Dear colleague,

How does a localised state of a hydrogen atom respond when the rest mass $M$ changes? I treat the atom in its $F=0$ state as a free, structureless spin-zero particle of positive energy $E=\sqrt{M^2c^4+c^2p^2}$, so the wave function describes its motion as a whole. The invariant scalar product and the coordinate-space amplitude at time zero are
\begin{equation}
\langle\phi_1|\phi_2\rangle=\int\frac{d^3p}{E}\,\phi_1^*\phi_2,\qquad
\psi(\mathbf x)=\int\frac{d^3p}{(2\pi\hbar)^{3/2}E}\,e^{i\mathbf p\cdot\mathbf x/\hbar}\phi(\mathbf p).
\end{equation}
For $\phi/\sqrt E$ the measure is flat and $i\hbar\nabla_p$ is Hermitian. Transforming back gives the Newton--Wigner operator and its eigenfunctions:
\begin{equation}
\mathbf X=\sqrt E\,i\hbar\nabla_p\frac1{\sqrt E}=i\hbar\Big(\nabla_p-\frac{c^2\mathbf p}{2E^2}\Big),\qquad
\phi_{\mathbf y}=\frac{\sqrt E\,e^{-i\mathbf p\cdot\mathbf y/\hbar}}{(2\pi\hbar)^{3/2}}.
\end{equation}
They obey $\mathbf X\phi_{\mathbf y}=\mathbf y\phi_{\mathbf y}$ and $\langle\phi_{\mathbf y}|\phi_{\mathbf y'}\rangle=\delta^3(\mathbf y-\mathbf y')$ for every $M$. The position therefore stays sharp when the mass changes. What responds is $\psi$, which I compare at this fixed normalisation.

\emph{First, by reasoning.} The amplitude $\psi$ is the Fourier transform of $E^{-1/2}$ and depends on $r=|\mathbf x-\mathbf y|$. Its length scale is $\lambda=\hbar/Mc$, so its width should vary as $1/M$. Small distances probe large momenta, where $E\to cp$, so the centre should not respond. The branch points of $E$ at $p=\pm iMc$ set a tail $e^{-r/\lambda}$, so a small fractional mass increase $\epsilon$ should lower the tail by a fraction of about $\epsilon r/\lambda$.

\emph{Now by calculation.} Put $k=p\lambda/\hbar$ and $s=r/\lambda$, and write
\begin{equation}
(1+k^2)^{-1/4}=\frac1{\Gamma(1/4)}\int_0^\infty dt\,t^{-3/4}e^{-t(1+k^2)}.
\end{equation}
With measure $d^3k/(2\pi)^3$, the Gaussian transforms into $(4\pi t)^{-3/2}e^{-s^2/4t}$. The $t$ integral then gives a modified Bessel function:
\begin{equation}
\psi=\frac{s^{5/4}K_{5/4}(s)}{2^{3/4}\pi^{3/2}\,\Gamma(1/4)\sqrt{\hbar c}\;r^{5/2}}.
\end{equation}
At fixed mass this is proportional to $r^{-5/4}K_{5/4}(r/\lambda)$. As $s\to0$ the numerator tends to $2^{1/4}\Gamma(5/4)$, leaving a mass-independent $r^{-5/2}$ centre. At large $s$, $\psi\propto r^{-7/4}e^{-r/\lambda}$.

I define the width $w$ with $\psi$ itself as weight:
\begin{equation}
w^2=\frac{\int r^2\psi\,d^3x}{\int\psi\,d^3x}=-\lambda^2\,\nabla_k^2(1+k^2)^{-1/4}\Big|_{k=0}=\frac32\lambda^2.
\end{equation}
The identity $(s^\nu K_\nu)'=-s^\nu K_{\nu-1}$ gives the response at fixed $r$:
\begin{equation}
S=\frac{\partial\ln\psi}{\partial\ln M}=-s\,\frac{K_{1/4}(s)}{K_{5/4}(s)}.
\end{equation}
This is negative because both Bessel functions are positive. It behaves as $-2s^2$ near the centre and as $-s+3/4$ far away, confirming the predictions. For a finite change $M\to fM$, with $s$ taken at the original mass,
\begin{equation}
\frac{\Delta w}{w}=\frac1f-1,\qquad
\frac{\Delta\psi}{\psi}=f^{5/4}\,\frac{K_{5/4}(fs)}{K_{5/4}(s)}-1.
\end{equation}

For the atom I take the Coulomb masses $M_n=m_p+m_e-\mu\alpha^2/2n^2$, with reduced mass $\mu$ and fine-structure constant $\alpha$; the model omits hyperfine energy and decay. The ground state has $\lambda_1=0.210$ fm and $w=0.257$ fm. Exciting it to the $2s$, $F=0$ level raises the mass by the fraction $\epsilon=3\mu\alpha^2/8M_1=1.09 \times 10^{-8}$. The table adds two model scalars with assumed mass factors $f=2$ and $f=0.5$.

\begin{center}
\begin{tabular}{lcccc}
 & & \multicolumn{3}{c}{$\Delta\psi/\psi$ at $r/\lambda_1=$}\\
Change & $\Delta w/w$ & $0.1$ & $1$ & $5$\\
\hline
$1s\to2s$ & $-1.09 \times 10^{-8}$ & $-1.53 \times 10^{-10}$ & $-6.40 \times 10^{-9}$ & $-4.74 \times 10^{-8}$\\
$f=2$ & $-0.500$ & $-0.0191$ & $-0.490$ & $-0.989$\\
$f=0.5$ & $1$ & $0.00556$ & $0.295$ & $7.02$
\end{tabular}
\end{center}

Added mass narrows the amplitude and lowers it; removed mass widens and raises it. In each row the fractional response grows in magnitude with distance. For the excitation at $r=5\,\lambda_1$, the tail argument predicts $-5\,\epsilon$ and the calculation gives $-4.36\,\epsilon$. The estimate has the right sign but is too large in magnitude, because at fixed $r$ the exponential carries a prefactor $M^{3/4}$ that grows with the mass.

Where does the insensitive centre give way to the responsive tail? The plot shows $-S$, the fractional drop of $\psi$ at fixed $r$ per small fractional mass increase, against $s=r/\lambda$, together with the centre limit $2s^2$ and the tail estimate $s$; the vertical line marks the comparison at $s=5$. The full result stays below both lines and bends from quadratic to linear growth where $r$ is of order $\lambda$, so the tail estimate becomes good in relative terms only at distances of many $\lambda$.

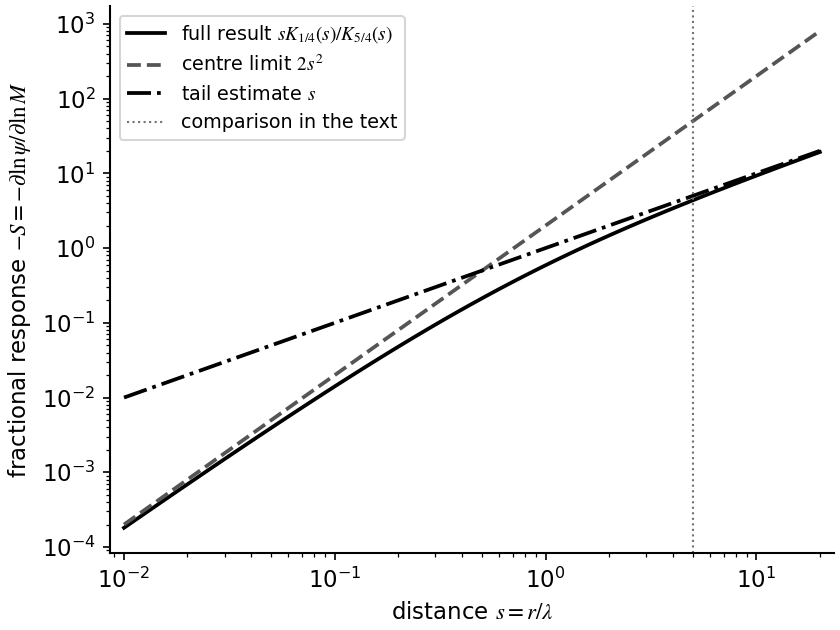

Best regards